# Choosing a ribbon width for one channel at 1 eV

**Need.** An armchair graphene nanoribbon must carry exactly one transverse mode at 1.0 eV above midgap, and have a gap of at least 1 eV. Widths of 6 to 9 dimer lines are available. Choose the number of lines $N$ and give the energy margin on both sides.

**What is missing.** The map below is a nearest-neighbour tight-binding calculation with equal bonds. Its energy scale, the hopping $t$, is not marked, but the contours contain it. The red lines belong to a ribbon with $N = 12$. For another width the map stays fixed and the lines move to $\theta/\pi = p/(N+1)$, with $p = 1,\dots,N$.

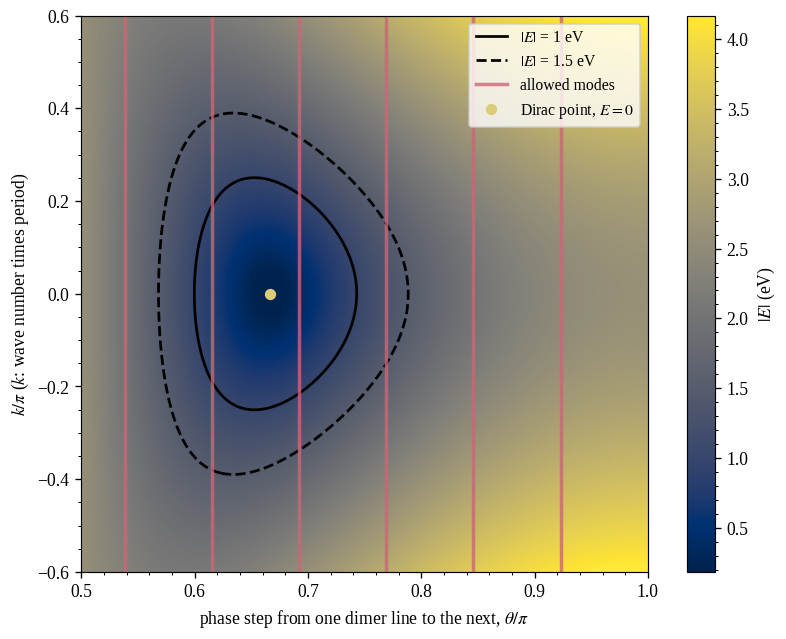

**Step 1: recover $t$.** On the line $k = 0$, $|E| = t\,|1 + 2\cos\theta|$. A contour of energy $E$ therefore ends there at two angles, left and right, with

$$t = \frac{E}{\cos\theta_L - \cos\theta_R}, \qquad \cos\theta_L + \cos\theta_R = -1.$$

Read both ends of the dashed contour. The second relation checks the reading; the first gives $t \approx 2.6$ eV. An error of 0.005 in each end changes $t$ by at most about 0.1 eV.

**Step 2: place the modes.** Each mode opens at $k = 0$, so a red line that cuts the solid contour is a channel open at 1 eV. Count them for $N = 12$: that ribbon is ruled out. For the available widths, mark these positions on the map:

| $N$ | $\theta/\pi$ of the two lowest modes |
|---|---|
| 6 | 0.714, 0.571 |
| 7 | 0.625, 0.750 |
| 8 | 0.667, 0.778 |
| 9 | 0.700, 0.600 |

$N = 8$ hits the Dirac point and has no gap. $N = 9$ puts its second mode on the solid contour itself, and its gap is only 0.9 eV. $N = 7$ passes, but its second mode lies just outside that contour. $N = 6$ has its second mode close to the dashed one.

**Choice: $N = 6$.** With $t = 2.6$ eV its modes open at 0.64 and 1.44 eV. The gap is 1.28 eV, and the working energy has margins of 0.36 eV below and 0.44 eV above. For $N = 7$ the upper margin is 0.08 eV.

**Does the choice survive real edges?** Stronger edge bonds raise modes to the left of the Dirac point and lower those to its right. In $N = 6$ the first mode is on the right and the second on the left, so the window widens: for edge bonds 6% stronger, first-order theory gives 0.59 to 1.53 eV, with a gap still near 1.2 eV. In $N = 7$ the order is reversed and the thin upper margin shrinks.

These are one-electron energies. Self-energy and exciton terms are large in ribbons this narrow, so the margins must be rechecked with them before the 1 eV setting is fixed.

Run time: a run of the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
